# Lost time equals lost size

Two model films with properties close to those of aluminium start at the same grain size $d_0$ and anneal at 393 K for the same time $t$. In one, surface grooves and particles pin the grain boundaries. Let $s_p(x)$ and $s_f(x)$ be the time per nanometre of growth at size $x$, pinned and free, and $d_p<d_f$ the final sizes. Both histories last equally long:

$$\int_{d_0}^{d_p}s_p\,dx=t=\int_{d_0}^{d_f}s_f\,dx.$$

Subtracting the shared part, $\int_{d_0}^{d_p}s_f\,dx$, leaves

$$\underbrace{\int_{d_0}^{d_p}(s_p-s_f)\,dx}_{A}=\underbrace{\int_{d_p}^{d_f}s_f\,dx}_{B}.$$

The delay accumulated by pinning equals the time a free film needs to grow from $d_p$ to $d_f$. No particular pinning law was used.

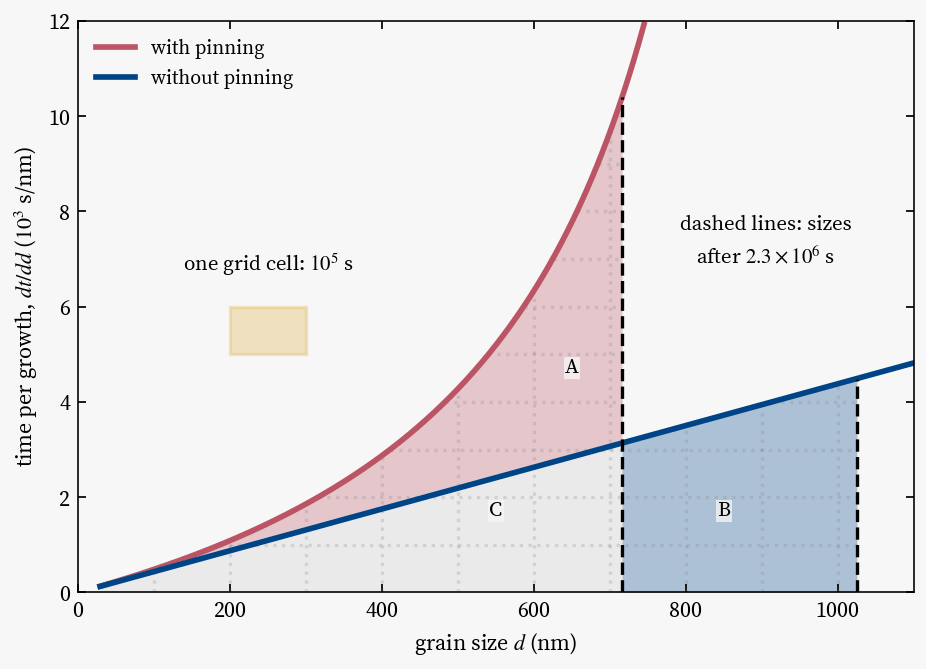

## Counting the areas

B is a trapezoid. Average the heights of the blue line at the two dashed lines, about $3.8\times10^3$ s/nm, and multiply by the 310 nm between them: $1.2\times10^6$ s, or twelve grid cells.

A has a curved edge, so count. Between 600 and 700 nm it holds about five cells, and the sliver up to the dashed line adds one. The long tail to the left must supply six more, and it does.

Pinning delay thus takes up about half of the whole anneal.

Timing: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
